\section{Formative delay from successive Townsend generations: a wrong estimate and its repair}

\subsection{Model and setting}

A planar gap of width $d$ holds gas at pressure $p$. From $t=0$ the voltage $V$ is constant and a steady seed current $i_s$ of electrons leaves the cathode. We take the field as uniform and undisturbed by space charge, treat currents as continuous, and allow no losses in the volume or sideways. Secondary electrons arise from ion impact on the cathode, with yield $\gamma$. The ionization coefficient $\alpha$ is taken to obey
\begin{equation}
\alpha d = Apd\,\exp(-Bpd/V).
\label{eq:alpha}
\end{equation}
One electron leaving the cathode creates $e^{\alpha d}-1$ ions, so each generation multiplies the current by
\begin{equation}
q=\gamma\left(e^{\alpha d}-1\right).
\label{eq:q}
\end{equation}
Every generation is assigned the same duration $T=d^2/(\mu V)$, the time for an ion of mobility $\mu$ to cross the gap. The threshold $q=1$ fixes the breakdown value $L$ of $\alpha d$ and the breakdown voltage $V_b$:
\begin{equation}
L=\ln\left(1+\frac{1}{\gamma}\right),\qquad
b\equiv\frac{Bpd}{V_b}=\ln\frac{Apd}{L},
\label{eq:threshold}
\end{equation}
provided $Apd>L$. The fractional overvoltage is $\delta=V/V_b-1$.

The setting is nitrogen at $p=5$~Torr with $d=1$~cm and an overvoltage of 5\%. The delay ends when the electron current at the cathode reaches $G=10^{6}$ times the seed. Gas and cathode are represented by the assumed parameters $A=12$~cm$^{-1}$\,Torr$^{-1}$, $B=340$~V\,cm$^{-1}$\,Torr$^{-1}$, $\gamma=0.01$ and $\mu=200$~cm$^2$\,V$^{-1}$\,s$^{-1}$, so all results belong to this model. They give $L=4.62$, $b=2.57$, $V_b=663$~V, $V=696$~V and $T=7.18$~$\mu$s.

\subsection{The wrong attempt}

The following argument contains one false step, and its answer is wrong.

Let $i_n$ be the electron current at the cathode during $(n-1)T\le t<nT$. Then $i_1=i_s$ and $i_{n+1}=i_s+q\,i_n$, whence
\begin{equation}
\frac{i_n}{i_s}=\sum_{k=0}^{n-1}q^k=\frac{q^n-1}{q-1}.
\label{eq:sum}
\end{equation}
We set this equal to $G$, let $n$ be real, and define the formative delay as $t_f=nT$. For $q>1$,
\begin{equation}
t_f=T\,\frac{\ln\left[1+(q-1)G\right]}{\ln q}.
\label{eq:delay}
\end{equation}
The stepwise current first reaches $G$ at $(\lceil n\rceil-1)T$, within one generation of $t_f$.

Since $q-1$ and $\delta$ both vanish at threshold, the attempt equates them:
\begin{equation}
q-1=\delta\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
With $q=1.05$, Eq.~\eqref{eq:delay} then demands 222 generations, and
\begin{equation}
t_w=T\,\frac{\ln(1+\delta G)}{\ln(1+\delta)}=1.59~\text{ms}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection{The symptom}

The number of generations $t_w/T$ contains none of $A$, $B$ and $\gamma$: it is the same however steeply ionization rises with the field. Substituting back turns this warning into a contradiction. By Eq.~\eqref{eq:q}, $q=1+\delta$ requires
\begin{equation}
\alpha d=\ln\left(1+\frac{1+\delta}{\gamma}\right)=4.66,
\end{equation}
a rise of 1.0\% above $L$. At the same voltage, Eq.~\eqref{eq:alpha} gives $\alpha d=5.21$, a rise of 13\%. The attempt violates the ionization law from which its own breakdown voltage was computed.

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:slip}. Two quantities that vanish together need not do so with the same slope. At threshold, Eq.~\eqref{eq:alpha} gives $\mathrm{d}(\alpha d)/\mathrm{d}\delta=Lb$, and Eq.~\eqref{eq:q} gives $\mathrm{d}q/\mathrm{d}(\alpha d)=\gamma e^{L}=1+\gamma$. By the chain rule,
\begin{equation}
S\equiv\left.\frac{\mathrm{d}q}{\mathrm{d}\delta}\right|_{\delta=0}=(1+\gamma)\,L\,b=12.0.
\label{eq:slope}
\end{equation}
The attempt replaced this factor by 1.

\subsection{The mended derivation}

Equations~\eqref{eq:sum} and \eqref{eq:delay} precede the slip and stand. Inserting $V=V_b(1+\delta)$ into Eq.~\eqref{eq:alpha} and using $Apd=Le^{b}$ from Eq.~\eqref{eq:threshold} yields
\begin{equation}
\alpha d=L\exp\frac{b\delta}{1+\delta},\qquad
q=\gamma\left[\exp\left(L\exp\frac{b\delta}{1+\delta}\right)-1\right].
\label{eq:mended}
\end{equation}
The delay follows from Eq.~\eqref{eq:delay} with this $q$. For $q-1\ll1$ and $(q-1)G\gg1$ we may replace $\ln q$ by $q-1$ and drop the 1 added to $(q-1)G$. With $q-1=S\delta$ to first order in $\delta$,
\begin{equation}
t_f\simeq T\,\frac{\ln\left[(q-1)G\right]}{q-1}\simeq T\,\frac{\ln(S\delta G)}{S\delta}.
\label{eq:near}
\end{equation}

\subsection{Size of the error}

In the setting, Eq.~\eqref{eq:mended} gives $q=1.83$. Thus $q-1=0.830$ exceeds even the linear estimate $S\delta=0.598$, and the premise $q-1\ll1$ fails: the first form of Eq.~\eqref{eq:near} falls 27\% short of Eq.~\eqref{eq:delay}. The latter gives 22.6 generations and
\begin{equation}
t_f=0.162~\text{ms}.
\end{equation}
The wrong delay is too long by the factor
\begin{equation}
\frac{t_w}{t_f}=\frac{\ln q}{\ln(1+\delta)}\cdot
\frac{\ln(1+\delta G)}{\ln\left[1+(q-1)G\right]}
=12.4\times0.794=9.83,
\label{eq:ratio}
\end{equation}
about ten. The first factor is the ratio of the growth rates $(\ln q)/T$ in the mended and wrong treatments. The second offsets it in part, because a smaller $q-1$ enlarges the prefactor $1/(q-1)$ in Eq.~\eqref{eq:sum}. The generation time cancels, so the ratio is independent of the assumed mobility.

Closer to threshold, while $S\delta\ll1$ and $\delta G\gg1$, Eq.~\eqref{eq:ratio} reduces to $S\ln(\delta G)/\ln(S\delta G)$. At an overvoltage of 0.1\%, where $q=1.012$, the slip still lengthens the delay by a factor of 8.8.

The formative delay is plotted against the overvoltage on logarithmic axes, with $p=5$~Torr, $d=1$~cm, $G=10^{6}$ and the assumed parameters held fixed. The wrong delay $t_w$ runs almost parallel to the mended $t_f$ and about a decade above it, so approaching threshold does not cure the slip. The first form of Eq.~\eqref{eq:near} merges with $t_f$ at small $\delta$ but falls increasingly short of it as $q-1$ grows.

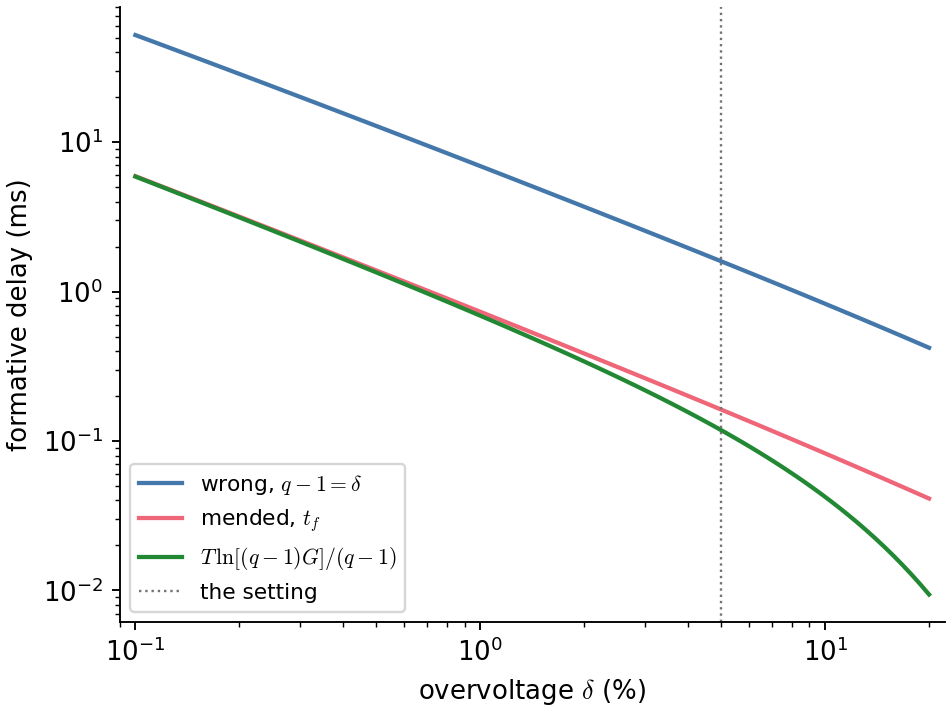

